**Office hours: how level disorder in a thin film responds to a change**

Student: I have a silicon film with a mean thickness W = 5 nm and an rms thickness fluctuation Δ = 0.3 nm. The lowest confinement level varies from place to place. If I thin the film, smooth it, or change the shape of the roughness, how does the spread of that level respond? I would linearise and be done.

Lecturer: Let us fix a model first, then see what linearising costs. The film is a box with hard walls and a parabolic mass m across it. I assume m = 0.9 mₑ. The thickness w varies so slowly along the film that each place has its own level, E(w) = π²ħ²/(2mw²). All energies below are results of this model.

Write w = W(1 + x), where x has mean zero and rms s = Δ/W. Let E₁ be the level at the mean thickness. Then

E/E₁ = (1 + x)⁻² = 1 − 2x + 3x² − 4x³ + …

Your linear theory keeps −2x. It gives the variance 4E₁²s² and the rms spread 2E₁s. Here s = 0.060, E₁ = 16.7 meV, and the linear spread is 2.01 meV.

Student: And the x² term shifts the mean level. I asked about the spread, so I can drop it.

Lecturer: It shifts the mean, but x² itself fluctuates, and that part survives when the mean is subtracted. Take x Gaussian, so ⟨x²⟩ = s², ⟨x⁴⟩ = 3s⁴, and odd moments vanish. To order s⁴ the variance of E/E₁ has three parts:

• the linear term alone: 4⟨x²⟩ = 4s²
• the quadratic term alone: 9(⟨x⁴⟩ − ⟨x²⟩²) = 18s⁴
• the linear term together with the cubic one: 2·(−2)(−4)⟨x⁴⟩ = 48s⁴

The linear and quadratic terms together would give −12⟨x³⟩, which is zero here. The sum is

Var E = 4E₁²s² (1 + 33s²/2 + …).

The correction is positive, so for small s the linear theory underestimates the disorder.

Student: I object. A Gaussian has a tail that reaches w = 0, where the level is infinite. Your variance diverges.

Lecturer: With the full tail it does: the average of (1 + x)⁻⁴ diverges at x = −1. So I add a premise: the Gaussian is cut at |x| = 1/2 and renormalised. The cut is symmetric, so odd moments still vanish. It changes the even moments by terms that carry the factor exp(−1/(8s²)), which goes to zero faster than any power of s. Within the cut, the remainder of the Taylor series is bounded by a constant times a power of |x|. The coefficients 4 and 66 of s² and s⁴ therefore stand, as an asymptotic expansion for s → 0.

Student: Then give me numbers for my film.

Lecturer: Call the correction share δ = 33s²/2. It is the extra variance in units of the linear variance. For your film δ = 5.9 %. The rms spread is

σ = 2E₁s √(1 + δ) = 2.06 meV.

Averaging (1 + x)⁻² and its square numerically over the cut Gaussian, with no expansion, gives an extra variance of 6.3 %.

Now your question. We change one thing at a time, and you predict before we calculate.

**First change: a thinner film**

Student: I reduce W from 5 nm to 4 nm and keep Δ. The level goes as 1/W², so the spread goes up by (5/4)² = 25/16.

Lecturer: That is the response of the level itself. The spread is the level times s, and s = Δ/W also rises.

Student: So the linear spread goes as 1/W³, and the factor is (5/4)³.

Lecturer: And the correction?

Student: δ goes as s², so as 1/W². It rises too. The total must grow by more than (5/4)³.

Lecturer: Sign and rough size are settled. Now calculate. The linear factor is 1.95. The share δ rises from 5.9 % to 9.3 %. Then

σ(new)/σ(old) = (5/4)³ √[(1 + δ_new)/(1 + δ_old)] = 1.98,

and the spread becomes 4.09 meV.

**Second change: a smoother film**

Student: Back to 5 nm, but with Δ cut from 0.3 nm to 0.15 nm. Half the roughness, half the spread. There is nothing to correct in a ratio, because the correction cancels.

Lecturer: It would cancel if δ stayed the same. Does it?

Student: No. δ goes as Δ², so it falls to a quarter. The old spread had more excess than the new one has. So the spread falls to less than half.

Lecturer: Correct. δ falls to 1.5 %, and the ratio of new to old spread is 0.489. The new spread is 1.01 meV. Smoothing removes the nonlinear part faster than the linear part.

**Third change: a lighter mass**

Student: Now I halve the mass and leave the geometry alone. The level doubles. A higher level sits on a steeper curve, so the nonlinear correction must grow.

Lecturer: Steeper in meV, yes. But δ compares the curved part with the linear part. Where does m enter?

Student: In E₁, as a prefactor of the whole curve. The linear, quadratic and cubic terms all double together.

Lecturer: So what do you predict?

Student: The spread doubles, and δ stays put.

Lecturer: The calculation gives 4.13 meV, twice the original 2.06 meV, with δ still 5.9 %. In this model the share depends on the distribution of x, and the mass does not appear in it.

**Fourth change: two equal terraces**

Student: Let me attack the Gaussian. Suppose half the area is thicker than the mean by Δ and half is thinner by Δ. The mean thickness and the rms are as before. Since s is the same, the correction is the same.

Lecturer: Look back at the three parts of the variance. Which of them need more than s?

Student: The ones with ⟨x⁴⟩. For two equal terraces x² = s² everywhere, so ⟨x⁴⟩ = s⁴ instead of 3s⁴.

Lecturer: Then go through them.

Student: The quadratic term no longer fluctuates, so its 18s⁴ is gone. The 48s⁴ drops to 16s⁴. The correction stays positive, but it shrinks from 33s²/2 to 4s².

Lecturer: That is a factor of 8/33. This case also has a closed form. The standard deviation of a quantity with two equally likely values is half their difference, so

Var E = E₁² [(1 − s)⁻² − (1 + s)⁻²]²/4 = 4E₁²s²/(1 − s²)⁴.

Expanding the denominator returns 1 + 4s² + …, as you predicted. For your film the extra variance is 1.5 %, and the spread is 2.02 meV.

**Fifth change: lopsided terraces**

Student: Still positive. So whatever the roughness looks like, the linear theory underestimates.

Lecturer: We have tested symmetric roughness. Now let one fifth of the area be thicker than the mean by 2Δ, and the other four fifths thinner by Δ/2. Check the mean and the rms.

Student: The mean of x is 2s/5 − 2s/5 = 0. The mean square is 4s²/5 + s²/5 = s². Both unchanged.

Lecturer: And the third moment?

Student: 8s³/5 − s³/10 = 3s³/2. It is not zero, so the term −12⟨x³⟩ comes back. It is −18s³, and relative to 4s² that is −9s/2. The correction is now negative!

Lecturer: Can you say why without the algebra?

Student: The large excursions go towards thick film. There the curve 1/w² is flatter than its tangent at W, so they change the level by less than the linear theory says.

Lecturer: Good. Now the size. The correction is of first order in s, where the Gaussian one was of second order. The leading term lowers the variance by 27 %. The terms of order s⁴ in the variance, 16⟨x⁴⟩ + 9(⟨x⁴⟩ − ⟨x²⟩²), are positive and work against it. For two values with weights 1/5 and 4/5 the variance is (1/5)(4/5) times the squared difference:

Var E = (4/25) E₁² [(1 − s/2)⁻² − (1 + 2s)⁻²]².

For your film this is 0.784 times the linear variance, and the spread is 1.78 meV. Here the linear theory overestimates the disorder.

Student: Then let me turn the film inside out. One fifth of the area is thinner by 2Δ, the rest thicker by Δ/2. The third moment changes sign, so the leading correction is +9s/2. The terms of order s⁴ involve ⟨x⁴⟩ and ⟨x²⟩, which do not change sign. Now both push the same way, so the excess is larger than the deficit was.

Lecturer: Replace s by −s in the bracket and calculate. The variance is 1.35 times the linear one, and the spread is 2.33 meV. The excess is 35 %, against a deficit of 22 % before.

The four shapes of roughness differ in their variance relative to the linear one, plotted here against Δ at a fixed W = 5 nm, with 1 + δ for the Gaussian. Only the film with one fifth of its area thicker falls below the linear theory; the other three lie above it. Towards small Δ the two symmetric curves flatten out, while the two lopsided ones keep a slope, because their correction is of first order in s.

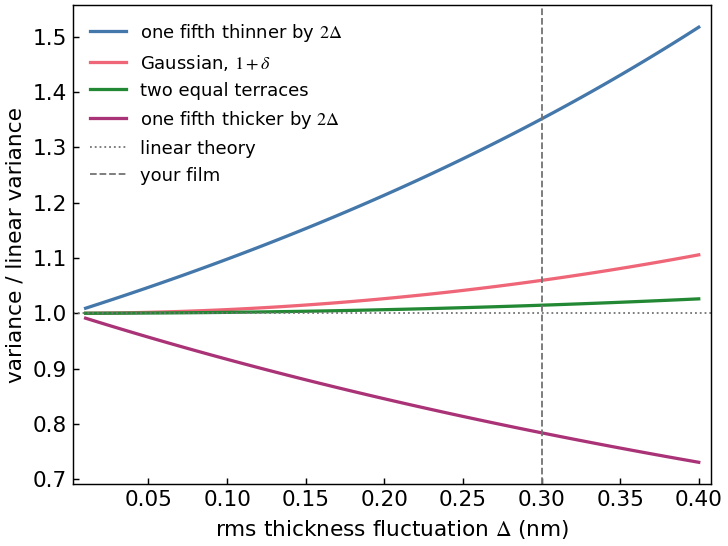

Student: So I need three questions for any change. Does it alter E₁? Does it alter s? Does it alter the shape of the distribution?

Lecturer: Yes, and each has its own effect. E₁ scales the spread and leaves the share alone. For Gaussian roughness, s scales the linear spread in proportion and the share as s². The shape sets the coefficient of the correction, and a nonzero third moment can set its sign as well.